NONLINEAR ACCESS RESISTANCE OF AN UNGATED CHANNEL
Margin comments on the source side of a high-electron-mobility transistor

The result under comment. A uniform, neutral access region carries the current I. Its electrons obey v = μE/[1 + (μE/v_s)^b]^(1/b), and I_a = q n W v_s. Then, for 0 < I < I_a,

   static resistance         R = V/I = R_0/[1 − (I/I_a)^b]^(1/b)
   differential resistance   r = dV/dI = R_0/[1 − (I/I_a)^b]^(1 + 1/b)

with R_0 = L/(q n W μ).

1. At “access region”: symbols and signs

The region is the strip of two-dimensional electron gas between the source contact and the source-side edge of the gate. L is its length along the current and W its width across the current. The electron density n is a number per area, so q n W is a charge per length, and q n W v is a current. The elementary charge q is positive.

Electrons drift against the field. To keep minus signs out of the algebra, E, v, I and V denote magnitudes: of the field along the channel, the drift velocity, the current and the voltage across the strip. Reversing the field reverses the velocity and leaves its magnitude unchanged, so for the opposite current direction the two formulas hold with |I| in place of I.

The parameters are the low-field mobility μ, the saturation velocity v_s and the shape exponent b. All three are positive and are held constant while I changes. This makes the temperature of the strip a fixed condition of the derivation.

2. At “uniform” and “neutral”: what each word supplies

Neutral means that at each position the electron density equals the net density N of fixed positive charge, counted in elementary charges per area. N collects the polarisation, surface and donor charges that the electrons compensate. Uniform means that N, W, μ, v_s and b do not vary along the strip. A further premise is that N does not change with bias, so that no charge is trapped or released. Together these give

   n = N, independent of position and of I.

Since n and the temperature are uniform, there is no diffusion current, and the current is pure drift:

   I = q n W v(E).

For the same reason the chemical part of the electrochemical potential is equal at both ends. The voltage across the strip is therefore the integral of the field over its length.

3. At “the drift law”: its slope and its two limits

Measure the field and the velocity in their natural units:

   u = μE/v_s,   y = v/v_s.

The law becomes y = u(1 + u^b)^(−1/b). The product rule gives

   dy/du = (1 + u^b)^(−1/b) − u · (1/b) · b u^(b−1) · (1 + u^b)^(−1/b − 1).

The second term is u^b (1 + u^b)^(−1/b − 1). Taking out the common factor (1 + u^b)^(−1/b − 1) leaves the bracket (1 + u^b) − u^b = 1, so

   dy/du = (1 + u^b)^(−(1 + 1/b)).

This is positive for every u > 0, so the velocity rises strictly with the field. As u → 0 the slope tends to 1, which in the original units is dv/dE → μ. This identifies μ as the low-field mobility.

For the other limit, divide numerator and denominator by u:

   y = (1 + u^(−b))^(−1/b).

As u → ∞ this tends to 1, so v → v_s. At any finite u the bracket exceeds 1, and v stays below v_s.

4. At “the field is constant along the strip”: why

In the steady state, with no leakage to the gate, the surface or the buffer, the same I passes through each cross-section. Since I = q n W v(E) and the factor q n W is uniform, v(E) has the same value at each position. By comment 3, v is a strictly increasing function of E, so one velocity belongs to one field. Hence E is uniform, and the integral of the field is a product:

   V = E L.

Strict monotonicity is needed here. If two fields could give the same velocity, current continuity alone would not exclude a strip divided into parts with different fields.

5. At “I_a = q n W v_s”: a bound on the current

Dividing I = q n W v by I_a = q n W v_s gives

   I/I_a = v/v_s = y.

The normalised current and the normalised velocity are the same number. Comment 3 then shows that I approaches I_a as the field grows without limit and stays below it at any finite field. This is the origin of the condition I < I_a. Within the model, no finite voltage drives I_a through the strip.

6. At “inverting the drift law”: the omitted lines

The current is prescribed and the field is sought. Raise y = u(1 + u^b)^(−1/b) to the power b:

   y^b = u^b/(1 + u^b).

Subtract both sides from 1:

   1 − y^b = 1/(1 + u^b).

Divide the first line by the second:

   y^b/(1 − y^b) = u^b.

For 0 < y < 1 the left side is positive. Its positive b-th root is

   u = y/(1 − y^b)^(1/b).

The inverse has the form of the original law with the plus sign turned into a minus sign. The middle line, 1 + u^b = 1/(1 − y^b), translates between field and current and is used again in comment 9.

7. At “static resistance”: where R_0 enters

From E = (v_s/μ)u and V = E L,

   V = (v_s L/μ) u.

The prefactor is a voltage, and it is the product of R_0 and I_a:

   R_0 I_a = [L/(q n W μ)] · [q n W v_s] = v_s L/μ.

Call it V_a. Then u = V/V_a, and inserting the inverse law with y = I/I_a gives

   V = R_0 I_a · (I/I_a)/[1 − (I/I_a)^b]^(1/b) = R_0 I/[1 − (I/I_a)^b]^(1/b).

Division by I yields the stated R. As I → 0 the bracket tends to 1 and R → R_0, so R_0 is the ohmic resistance of the strip.

8. At “differentiating”: why the exponent grows by one

Since V = R_0 I_a u and I = I_a y, the differential resistance is

   r = dV/dI = R_0 du/dy.

Apply the product rule to u = y(1 − y^b)^(−1/b):

   du/dy = (1 − y^b)^(−1/b) + y · (−1/b) · (−b y^(b−1)) · (1 − y^b)^(−1/b − 1).

The two minus signs cancel, one from the exponent and one from the inner derivative. The second term is y^b (1 − y^b)^(−1/b − 1). With the common factor taken out,

   du/dy = (1 − y^b)^(−1/b − 1) · [(1 − y^b) + y^b] = (1 − y^b)^(−(1 + 1/b)).

Multiplication by R_0 gives the stated r.

9. At the same place: a second route through the slope of v(E)

The strip can also be described by its differential conductance. From I = q n W v(E) and E = V/L,

   dI/dV = (q n W/L) dv/dE = (q n W μ/L) dy/du = (1/R_0)(1 + u^b)^(−(1 + 1/b)).

The reciprocal is

   r = R_0 (1 + u^b)^(1 + 1/b).

Replacing 1 + u^b by 1/(1 − y^b) reproduces comment 8. This route also gives both resistances as functions of voltage:

   R = R_0 [1 + (V/V_a)^b]^(1/b)
   r = R_0 [1 + (V/V_a)^b]^(1 + 1/b).

10. At “R and r”: how the two are related

Dividing one result by the other gives

   r/R = 1/[1 − (I/I_a)^b].

This exceeds 1 for every current between 0 and I_a, so the differential resistance is the larger one. The difference comes from the change of R itself. Differentiating V = R I gives

   r = R + I dR/dI,

and therefore I dR/dI = r − R = R y^b/(1 − y^b).

Read in the other direction, the static resistance is an average. Since V = 0 at I = 0, integrating r = dV/dI from zero current gives

   R(I) = (1/I) ∫ r(I′) dI′, taken from 0 to I.

R averages r over all currents up to the operating point, while r belongs to the operating point itself. Because r increases with current, its average lies below its end value.

Resistance in units of R_0 is plotted against the normalised current I/I_a, with the shape exponent held at an assumed b = 2. Both curves start at R_0, but r climbs faster than R, and the gap between them widens as the current grows.

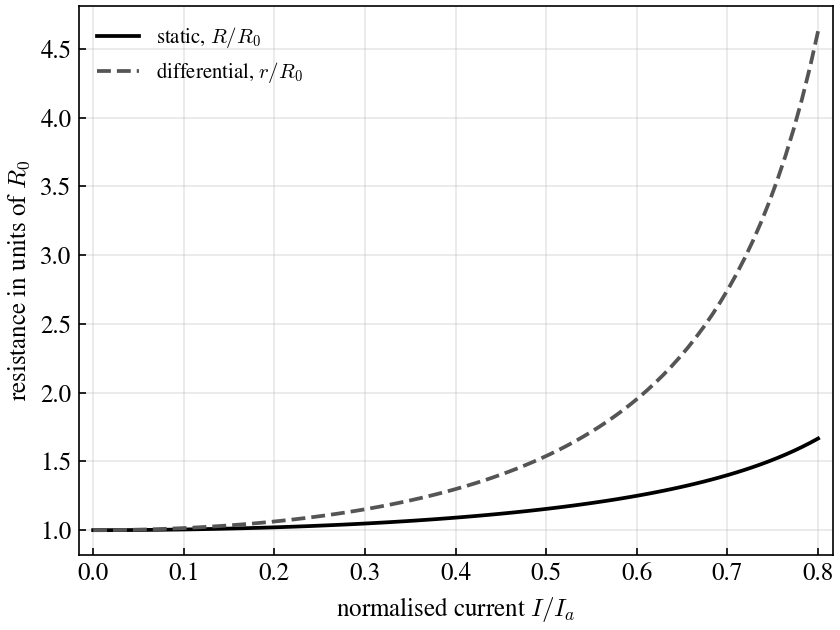

11. At “small currents”: the first correction

Put s = (I/I_a)^b. The binomial series (1 − s)^(−a) = 1 + a s + O(s²), used once with a = 1/b and once with a = 1 + 1/b, gives

   R = R_0 [1 + s/b + O(s²)]
   r = R_0 [1 + (1 + 1/b) s + O(s²)].

The ratio of the two first corrections is (1 + 1/b)/(1/b) = b + 1. To leading order, the rise of r above R_0 is b + 1 times the rise of R above R_0.

12. At “as I approaches I_a”: two different divergences

Write δ = 1 − I/I_a. The derivative of y^b at y = 1 is b, so (1 − y^b)/δ → b as δ → 0. Hence, to leading order,

   R → R_0 (bδ)^(−1/b),   r → R_0 (bδ)^(−(1 + 1/b)).

Both diverge, and their ratio r/R grows as 1/(bδ). The voltage forms of comment 9 show the same behaviour. For V/V_a → ∞ they become

   R → R_0 V/V_a = V/I_a,   r → R_0 (V/V_a)^(b+1).

The static resistance grows in proportion to the voltage, as it must when the current is nearly constant. The differential resistance grows with a power higher by b.

13. At “the exponent b”: R_0 and I_a do not fix the curve

Take logarithms at a fixed y between 0 and 1:

   ln(R/R_0) = (1/b) · [−ln(1 − y^b)]
   ln(r/R_0) = (1 + 1/b) · [−ln(1 − y^b)].

As b increases, y^b falls, so the square bracket falls and stays positive. The prefactors fall too. Both resistances therefore decrease with b at a given I/I_a. For b → ∞ at fixed y < 1, y^b → 0 and both tend to R_0: the strip remains ohmic up to I_a.

The case b = 1 can be checked by hand. The law y = u/(1 + u) gives u = y/(1 − y), hence R = R_0/(1 − y), and differentiation gives r = R_0/(1 − y)². Both agree with the general formulas.

14. At “a short gap”: what L changes

L enters through R_0 and V_a, both proportional to L. The current bound I_a does not contain L. At a given current, the factors R/R_0 and r/R_0 are therefore the same for a long and a short strip. Shortening the gap lowers both resistances in proportion and leaves their relative nonlinearity unchanged. This follows from the premise that the velocity at each point is set by the field at that point.

15. At “source resistance” in the small-signal circuit: R or r?

Let the source access strip be in series with an intrinsic transistor whose current depends on its internal gate-source voltage alone, I = f(V_GS − V(I)). Here V_GS is the terminal voltage and V(I) the drop along the strip. The gate draws no current, and changes are slow enough for the static relations to hold at each instant. With g_i = f′ > 0 and g_m = dI/dV_GS, the chain rule gives

   g_m = g_i (1 − r g_m),

and so

   g_m = g_i/(1 + g_i r).

The differential resistance appears because the feedback acts through the change of V(I). A constant contact resistance R_c in series adds R_c I to the drop, so it is added to R and to r alike.

Since 1 + g_i r > g_i r, the terminal transconductance obeys g_m < 1/r. By comment 12, 1/r tends to zero as I approaches I_a. The access strip thus forces g_m to zero there, whatever the positive value of g_i.

16. At “for example”: an AlN/GaN transistor with a short source-gate gap

Take a model AlN/GaN transistor with a source-gate gap L = 100 nm, a width W = 0.1 mm and a current I = 0.2 A. The channel parameters are assumed: n = 2 × 10¹³ cm⁻², μ = 1200 cm²/(V s), v_s = 1.2 × 10⁷ cm/s and b = 2. The intrinsic transconductance is also assumed, g_i = 0.1 A/V. Contact resistance is set to zero. The results below belong to this model.

The two scales of the strip are

   I_a = q n W v_s = 0.385 A
   R_0 = L/(q n W μ) = 0.260 Ω.

The normalised current is I/I_a = 0.520, which lies below 1 as required, and 1 − (I/I_a)^b = 0.729. The two resistances follow:

   R = 0.304 Ω, or 1.17 R_0
   r = 0.417 Ω, or 1.61 R_0.

The voltage across the gap is V = R I = 0.0609 V, and the uniform field is V/L = 6090 V/cm.

The terminal transconductance is g_m = g_i/(1 + g_i r) = 0.09599 A/V. Inserting the static R in place of r would give 0.09705 A/V, which is too high because R < r.